# Counting the Onsager reaction field twice: a wrong Kerr coefficient and its repair

A molecule in a dielectric feels two fields. The cavity field comes from the applied field. The reaction field comes from the molecule's own dipole, which polarizes the surroundings, and these act back on it. The full local-field factor contains both effects, while a response property computed with a responding reaction field already contains the second.

The attempt in Section 2 multiplies such a property by the full local-field factor. **That attempt is wrong.** It overestimates the Kerr coefficient of the model liquid defined below by a factor of 2.15.

## 1. Model and conventions

SI units are used, and $\varepsilon$ is a relative permittivity. The results hold under these premises:

1. The molecule is a point dipole at the center of an empty sphere of radius $a$. The sphere is cut from a uniform, isotropic, lossless continuum with $\varepsilon \ge 1$.
2. The wavelength is much longer than $a$, so electrostatics applies around the sphere at each instant.
3. Molecule and continuum respond instantaneously. One optical permittivity $\varepsilon=n^2$, with $n$ the refractive index, serves at every frequency involved.
4. The molecule is isotropic and has no permanent dipole. The Kerr effect of the model is therefore electronic, with no contribution from molecular orientation.
5. In the neat liquid the spheres account for the whole volume, so the number density is $N=3/(4\pi a^3)$.
6. The response is expanded to third order in the field. The continuum around each sphere responds linearly, and the nonlinear dipole of each molecule is counted once, as a source.

Three fields must be kept apart. The **macroscopic field** $E$ is the one in Maxwell's equations for the medium. The **cavity field** $E_c$ is the field in the sphere when the molecule is absent. The **local field** $F$ is the field acting on the molecule, reaction field included. All three point along one axis.

The bare polarizability $\alpha>0$ and the bare second hyperpolarizability $\gamma$ are derivatives of the dipole $\mu$ with respect to the local field:

$$\mu=\alpha F+\tfrac16\gamma F^3. \tag{1}$$

We take $\alpha<4\pi\varepsilon_0a^3$ and express it through a molecular index $n_m$, defined by

$$x\equiv\frac{\alpha}{4\pi\varepsilon_0a^3}=\frac{n_m^2-1}{n_m^2+2}. \tag{2}$$

Section 5 derives the reaction-field coefficient $f$, the cavity factor $g$, the feedback factor $R$ and the full local-field factor $L$:

$$f=\frac{1}{4\pi\varepsilon_0a^3}\,\frac{2(\varepsilon-1)}{2\varepsilon+1},\qquad g=\frac{3\varepsilon}{2\varepsilon+1},\qquad R=\frac{1}{1-f\alpha},\qquad L=gR. \tag{3}$$

It also shows that the neat liquid has $n_m=n$ and $L=(\varepsilon+2)/3$.

### The Kerr coefficient

The third-order susceptibility is defined by the polarization

$$P=\varepsilon_0\left[(\varepsilon-1)E+\chi^{(3)}E^3\right].$$

For a linearly polarized wave $E=E_0\cos\omega t$, the identity $\cos^3\omega t=\tfrac34\cos\omega t+\tfrac14\cos3\omega t$ shows that the permittivity at $\omega$ changes by $\tfrac34\chi^{(3)}E_0^2$. To first order in this change, the index shifts by $\Delta n=3\chi^{(3)}E_0^2/(8n)$. The intensity is $I=\tfrac12n\varepsilon_0cE_0^2$, so the Kerr coefficient in $\Delta n=n_2I$ is

$$n_2=\frac{3\chi^{(3)}}{4n^2\varepsilon_0c}. \tag{4}$$

### The model liquid

The setting is the optical Kerr effect in carbon disulfide, CS$_2$, represented here by a model liquid with three assumed parameters:

- refractive index $n=$ 1.6;
- cavity radius $a=$ 0.3 nm;
- bare hyperpolarizability $\gamma=$ 2.0 × 10⁻⁶⁰ C m⁴/V³.

Every number below belongs to this model and is not a measured property of CS$_2$. The parameters give:

| Quantity | Value |
|---|---|
| Optical permittivity $\varepsilon$ | 2.56 |
| Number density $N$ | 8.84 × 10²⁷ m⁻³ |
| Polarizability volume $\alpha/(4\pi\varepsilon_0)$ | 9.24 Å³ |
| Product $f\alpha$ | 0.174 |
| Cavity factor $g$ | 1.255 |
| Feedback factor $R$ | 1.211 |
| Full factor $L$ | 1.520 |

## 2. The wrong attempt

**This section contains a faulty step, and its final answer is wrong.**

**Step 1: compute the molecular response in the liquid.** Place the molecule in its cavity and add a uniform field to its Hamiltonian. Let the continuum readjust to the dipole at every field strength, and differentiate the dipole with respect to the added field. For the molecule of Eq. (1), this reaction-field (RF) calculation returns

$$\alpha_{\mathrm{RF}}=R\alpha,\qquad \gamma_{\mathrm{RF}}=R^4\gamma. \tag{W1}$$

The values are $\alpha_{\mathrm{RF}}/(4\pi\varepsilon_0)=$ 11.2 Å³ and $\gamma_{\mathrm{RF}}=$ 4.30 × 10⁻⁶⁰ C m⁴/V³.

**Step 2: convert to the macroscopic field.** Argue that a molecule in the liquid feels $LE$ instead of $E$. Attach one factor $L$ to each of the three driving fields and one to the generated polarization:

$$\chi^{(3)}_{\mathrm{wrong}}=\frac{N\,L^4\,\gamma_{\mathrm{RF}}}{6\varepsilon_0}. \qquad\text{(wrong)} \tag{W2}$$

With $L^4=$ 5.34, this gives $\chi^{(3)}_{\mathrm{wrong}}=$ 3.82 × 10⁻²¹ m²/V².

**Step 3: convert to a Kerr coefficient.** Equation (4) gives the **wrong answer**

$n_{2,\mathrm{wrong}}=$ 4.22 × 10⁻¹⁹ m²/W.

This result has the right units and the sign of $\gamma$. Its formula also reduces to $N\gamma/(6\varepsilon_0)$ as $\varepsilon\to1$. None of these three checks exposes the fault.

## 3. The symptom: the liquid does not return its own index

Apply the same recipe one order lower. The linear polarization is the number density times the induced dipole. The recipe takes that dipole to be $\alpha_{\mathrm{RF}}$ times $LE$, so it predicts

$$\varepsilon_{\mathrm{out}}-1=\frac{N\alpha_{\mathrm{RF}}L}{\varepsilon_0}=R\,\frac{N\alpha L}{\varepsilon_0}.$$

A consistent calculation must return the permittivity that was assigned to the continuum, because the continuum consists of the same molecules. Premise 5 and Eq. (2) give $N\alpha/\varepsilon_0=3x=3(\varepsilon-1)/(\varepsilon+2)$. Multiplying by $L=(\varepsilon+2)/3$ gives $N\alpha L/\varepsilon_0=\varepsilon-1$. The recipe therefore yields

$$\varepsilon_{\mathrm{out}}-1=R\,(\varepsilon-1). \tag{5}$$

We put in an index of 1.6 and get back 1.70. The permittivity goes in as 2.56 and comes out as 2.89.

The test involves neither $\gamma$ nor the convention chosen for $n_2$, so neither can cause the mismatch. The linear susceptibility is too large by the factor $R$, which points to one surplus power of the feedback factor for each factor $L$ used.

## 4. The faulty line

Equation (W1) is correct, and so is the relation $F=LE$ for the linear response. **The faulty line is (W2).** It combines a derivative taken with respect to one field with the conversion factor for another.

In Step 1 the calculation generates the reaction field by itself. The uniform field added to the Hamiltonian stands for the rest of the local field, which is the cavity field $E_c=gE$. Thus $\alpha_{\mathrm{RF}}$ and $\gamma_{\mathrm{RF}}$ are derivatives with respect to $E_c$, and the chain rule calls for $dE_c/dE=g$.

The factor $R$ is the sum of a feedback loop. A field $E_c$ induces a dipole $\alpha E_c$. That dipole creates a reaction field $f\alpha E_c$, which induces a further dipole, and so on:

$$F=\left[1+f\alpha+(f\alpha)^2+\dots\right]E_c=R\,E_c.$$

The series converges because $f\alpha$ is the product of $x$ and $2(\varepsilon-1)/(2\varepsilon+1)$, both non-negative and less than 1.

Step 1 has already summed this loop. Supplying $LE=gRE$ as its input sums the loop a second time, and the molecule ends up in the field $gR^2E$. In the model liquid that is 1.84 times the macroscopic field, whereas the correct multiple is 1.52.

## 5. The mended derivation

### Solve the cavity problem once

Let $r$ be the distance from the center and $\theta$ the angle from the field axis. The solutions of Laplace's equation with a dipole $\mu$ at the center and a uniform field $E$ far away are

$$\phi_{\mathrm{in}}=\left(\frac{\mu}{4\pi\varepsilon_0r^2}-Fr\right)\cos\theta,\qquad \phi_{\mathrm{out}}=\left(\frac{B}{r^2}-Er\right)\cos\theta.$$

The uniform part of the inner field is the local field $F$, since the molecule's direct field does not act on the molecule itself. At $r=a$, continuity of the potential and of the normal displacement requires

$$\frac{\mu}{4\pi\varepsilon_0a^3}-F=\frac{B}{a^3}-E,\qquad \frac{2\mu}{4\pi\varepsilon_0a^3}+F=\varepsilon\left(E+\frac{2B}{a^3}\right).$$

Eliminating $B$ gives $(2\varepsilon+1)F=3\varepsilon E+2(\varepsilon-1)\mu/(4\pi\varepsilon_0a^3)$. With the definitions in Eq. (3), the two unknowns are

$$F=gE+f\mu, \tag{6}$$

$$B=\frac{g\mu}{4\pi\varepsilon_0\varepsilon}-\frac{\varepsilon-1}{2\varepsilon+1}\,a^3E. \tag{7}$$

Equation (6) splits the local field into the cavity field $E_c=gE$ and the reaction field $f\mu$. Equation (7) tells how the molecule appears from outside.

### Linear response and the local-field factor

For this one step, allow a permanent dipole $\mu_0$ along the axis, so that $\mu=\mu_0+\alpha F$. Inserting Eq. (6) and solving for $\mu$ gives

$$\mu=\mu^*+\frac{\alpha g}{1-f\alpha}\,E,\qquad \mu^*=\frac{\mu_0}{1-f\alpha}.$$

The same feedback enhances the permanent and the induced dipole. A dipole $\mu^*$ computed with a reaction field thus needs no further factor $R$ either.

Return to $\mu_0=0$. The local field is then $F=\mu/\alpha=gRE=LE$. With Eq. (2),

$$1-f\alpha=1-\frac{2(\varepsilon-1)(n_m^2-1)}{(2\varepsilon+1)(n_m^2+2)}=\frac{3(2\varepsilon+n_m^2)}{(2\varepsilon+1)(n_m^2+2)},$$

and therefore

$$R=\frac{(2\varepsilon+1)(n_m^2+2)}{3(2\varepsilon+n_m^2)},\qquad L=\frac{\varepsilon\,(n_m^2+2)}{2\varepsilon+n_m^2}. \tag{8}$$

For the neat liquid, the linear polarization $N\alpha LE$ must equal $\varepsilon_0(\varepsilon-1)E$. Using $N\alpha/\varepsilon_0=3x$, this condition reads

$$\varepsilon-1=\frac{3\varepsilon\,(n_m^2-1)}{2\varepsilon+n_m^2}\quad\Longleftrightarrow\quad(2\varepsilon+1)(\varepsilon-n_m^2)=0.$$

The positive root is $\varepsilon=n_m^2$, so $n_m=n$. Equation (8) becomes

$$L=\frac{\varepsilon+2}{3},\qquad R=\frac{(\varepsilon+2)(2\varepsilon+1)}{9\varepsilon}=1+\frac{2(\varepsilon-1)^2}{9\varepsilon}. \tag{9}$$

The first expression is the Lorentz factor. It contains the reaction field, although $f$ no longer appears in it.

### What the reaction-field derivatives contain

Write the internal energy of the molecule as a function of its dipole:

$$U(\mu)=\frac{\mu^2}{2\alpha}-\frac{\gamma\mu^4}{24\alpha^4}.$$

The condition $dU/d\mu=F$ reproduces Eq. (1) through third order. A reaction-field calculation makes the function

$$G=U(\mu)-\tfrac12f\mu^2-\mu E_c$$

stationary with respect to $\mu$. Its stationarity condition is $dU/d\mu=E_c+f\mu$, which is Eq. (6). At the stationary point $dG/dE_c=-\mu$, so the analytic derivatives at zero field are

$$\alpha_{\mathrm{RF}}=-\frac{d^2G}{dE_c^2}=\frac{d\mu}{dE_c},\qquad \gamma_{\mathrm{RF}}=-\frac{d^4G}{dE_c^4}=\frac{d^3\mu}{dE_c^3}.$$

To evaluate them, expand $\mu=\mu_1+\mu_3$ and $F=F_1+F_3$, where the subscript gives the order in $E_c$. At first order, $\mu_1=\alpha F_1$ and $F_1=E_c+f\mu_1$, so

$$\left(\frac1\alpha-f\right)\mu_1=E_c,\qquad \mu_1=R\alpha E_c,\qquad F_1=RE_c.$$

The reaction field sits in the operator on the left of this response equation. At third order the cavity field contributes no term of its own, so $F_3=f\mu_3$. Equation (1) then gives

$$\mu_3=\alpha f\mu_3+\tfrac16\gamma\,(RE_c)^3\quad\Longrightarrow\quad\mu_3=\tfrac16R^4\gamma\,E_c^3. \tag{10}$$

This proves (W1). Three powers of $R$ enhance the driving fields. The fourth arises because the nonlinear dipole has its own reaction field, which polarizes the molecule further.

### From the molecular dipole to the macroscopic source

Insert $\mu=\mu_1+\mu_3$ into Eq. (7). In the neat liquid $\mu_1=\alpha LE=4\pi\varepsilon_0a^3(\varepsilon-1)E/3$, and its contribution cancels the second term of Eq. (7). The linear molecule and its cavity together leave the outer field undisturbed. What remains is

$$\phi_{\mathrm{out}}+Er\cos\theta=\frac{g\mu_3\cos\theta}{4\pi\varepsilon_0\varepsilon\,r^2}.$$

This is the potential of a source dipole $g\mu_3$ embedded in the uniform dielectric. The nonlinear source polarization is therefore $Ng\mu_3$. Setting it equal to $\varepsilon_0\chi^{(3)}E^3$ and using Eq. (10) with $E_c=gE$ gives the **correct result**:

$$\boxed{\;\chi^{(3)}=\frac{N\,g^4\,\gamma_{\mathrm{RF}}}{6\varepsilon_0}=\frac{N\,L^4\,\gamma}{6\varepsilon_0}\;} \tag{11}$$

The reaction-field property goes with the cavity factor, and the bare property goes with the full factor. The linear counterpart is

$$\frac{Ng\,\alpha_{\mathrm{RF}}}{\varepsilon_0}=\frac{NL\alpha}{\varepsilon_0}=\varepsilon-1.$$

It returns an index of 1.60, so the symptom of Section 3 is gone.

### A check by the Lorentz route

The Lorentz relation for an isotropic medium of point dipoles, $F=E+P/(3\varepsilon_0)$ with $P=N\mu$, gives the susceptibility without separating cavity and reaction fields. Since $N\alpha/(3\varepsilon_0)=x$, the first order gives $F_1=E/(1-x)$, and $1/(1-x)=(\varepsilon+2)/3=L$. The third order gives

$$P_3=xP_3+\tfrac16N\gamma L^3E^3\quad\Longrightarrow\quad P_3=\tfrac16N\gamma L^4E^3.$$

This agrees with Eq. (11), including the fourth power of $L$.

## 6. The size of the error

Divide (W2) by Eq. (11). The density and the hyperpolarizability cancel, and for the neat liquid Eq. (9) leaves

$$\frac{n_{2,\mathrm{wrong}}}{n_2}=\left(\frac Lg\right)^4=R^4=\left[1+\frac{2(\varepsilon-1)^2}{9\varepsilon}\right]^4. \tag{12}$$

The ratio depends on the refractive index alone, so the assumed $a$ and $\gamma$ do not affect it.

To express the error as an observable, send a plane wave of vacuum wavelength $\lambda=$ 1000 nm and constant intensity $I=$ 1.0 × 10¹³ W/m² through a cell of length $d=$ 1 cm. Its nonlinear phase shift is $\Delta\varphi=2\pi n_2Id/\lambda$.

| Quantity for the CS$_2$ model | Wrong | Correct |
|---|---|---|
| Factor applied to $\gamma_{\mathrm{RF}}$ | 5.34 | 2.48 |
| $\chi^{(3)}$ in m²/V² | 3.82 × 10⁻²¹ | 1.78 × 10⁻²¹ |
| $n_2$ in m²/W | 4.22 × 10⁻¹⁹ | 1.96 × 10⁻¹⁹ |
| $\Delta\varphi$ in rad | 0.265 | 0.123 |
| Index returned by the linear test | 1.70 | 1.60 |

One surplus factor $R$ raises the linear susceptibility by 21.1 %. Four of them raise the Kerr coefficient by 115 %, which more than doubles it. The intensity predicted for a specified phase shift is then too low by 53.5 %.

### Dependence on the index

Equation (12) gives the following values for neat model liquids with other assumed indices:

| $n$ | $R$ | Error factor $R^4$ |
|---|---|---|
| 1.1 | 1.008 | 1.03 |
| 1.3 | 1.063 | 1.27 |
| 1.6 | 1.211 | 2.15 |
| 2.0 | 1.500 | 5.06 |

As $\varepsilon\to1$ in Eq. (9), the leading term of the error is $R^4-1\simeq\tfrac89(\varepsilon-1)^2$, while that of the legitimate correction is $L^4-1\simeq\tfrac43(\varepsilon-1)$. For neat model liquids, where $N=3/(4\pi a^3)$ and $n_m=n$, the two recipes therefore agree to first order in $\varepsilon-1$.

The wrong factor $L^4$ and the correct factor $g^4$ for $\gamma_{\mathrm{RF}}$ are compared in the figure, together with their quotient $R^4$, as functions of the index of a neat liquid ($n_m=n$). The two factors leave $n=1$ with the same slope, but $g^4$ then levels off while $L^4$ keeps rising. The error factor therefore starts flat and grows to 2.15 for the CS$_2$ model at $n=$ 1.6 and to 5.06 at $n=$ 2.0.

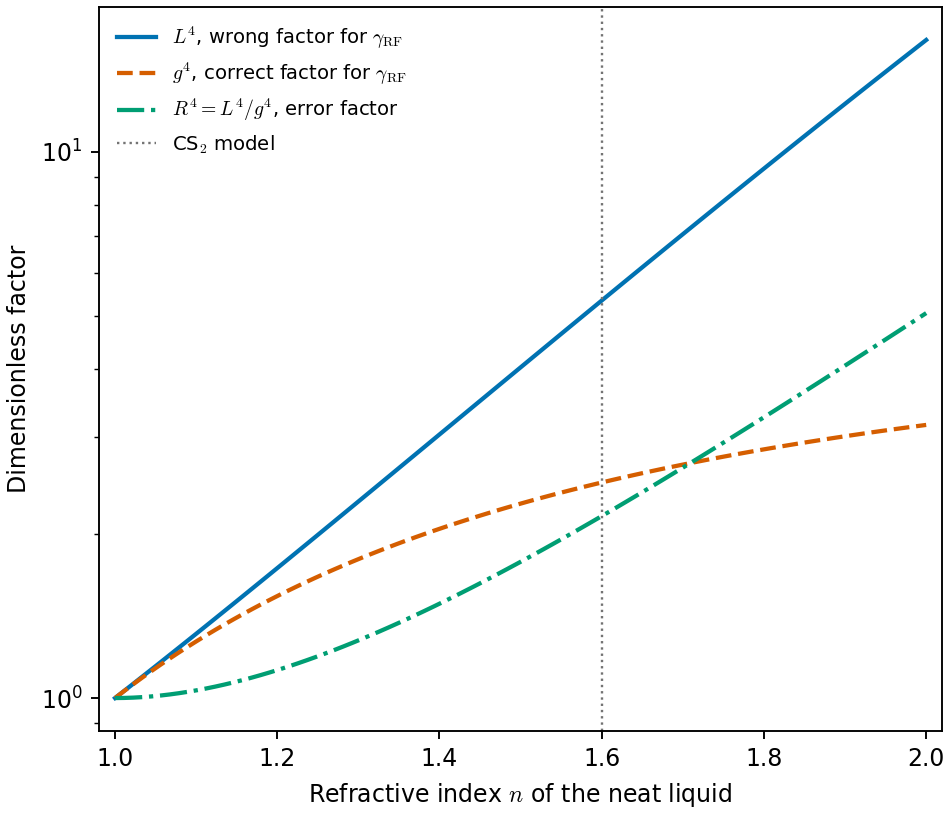

### Polarizable centers in a dielectric film

Take a model film with centers that obey Eq. (1), dilute enough that $\varepsilon$ is the permittivity of the host. Now $n_m^2$ and $\varepsilon$ are independent. Equation (7) is linear in $\mu$, so each center still adds a nonlinear source dipole $g\mu_3$. Equation (11) then gives the centers' contribution to $\chi^{(3)}$, with $N$ their density and with $R$ and $L$ from Eq. (8).

For an assumed $n_m=$ 1.6 and three assumed optical permittivities of the host:

| Host $\varepsilon$ | $R$ | Error factor $R^4$ |
|---|---|---|
| 2 | 1.159 | 1.80 |
| 4 | 1.295 | 2.82 |
| 12 | 1.431 | 4.19 |

The error grows with the host permittivity, because

$$\frac{dR}{d\varepsilon}=\frac{2(n_m^2+2)(n_m^2-1)}{3(2\varepsilon+n_m^2)^2}>0.$$

As $\varepsilon\to\infty$, $R$ tends to $(n_m^2+2)/3$ and the error factor tends to 5.34.

## 7. Matching the factor to the derivative

The factor still to be applied is fixed by the field with respect to which the dipole was differentiated. For the neat liquid, multiply the first derivative by $N/\varepsilon_0$ and the third by $N/(6\varepsilon_0)$, then by the factors listed here:

| Differentiation variable | First derivative | Third derivative | Factor for $\varepsilon-1$ | Factor for $\chi^{(3)}$ |
|---|---|---|---|---|
| Local field $F$ | $\alpha$ | $\gamma$ | $L$ | $L^4$ |
| Cavity field $E_c$ | $R\alpha$ | $R^4\gamma$ | $g$ | $g^4$ |
| Macroscopic field $E$ | $L\alpha$ | $g^3R^4\gamma$ | $1$ | $g$ |

All three rows give the same $\varepsilon$ and the same $\chi^{(3)}$.

A calculation that freezes the reaction field at its zero-field value belongs to the first row. For the model molecule that frozen field is zero, so the derivatives are the bare ones even though a continuum is present. A calculation whose reaction field follows the perturbation belongs to the second row, or to the third if it also scales the applied field by $g$.

Within the model, the row can be identified by dividing the computed polarizability by its vacuum value. The quotient is $1$, $R$ or $L$, which for the model liquid is 1, 1.21 or 1.52. Step 1 of the attempt gives 1.21, so it belongs to the second row, takes the factor $g^4$, and leads to $n_2=$ 1.96 × 10⁻¹⁹ m²/W.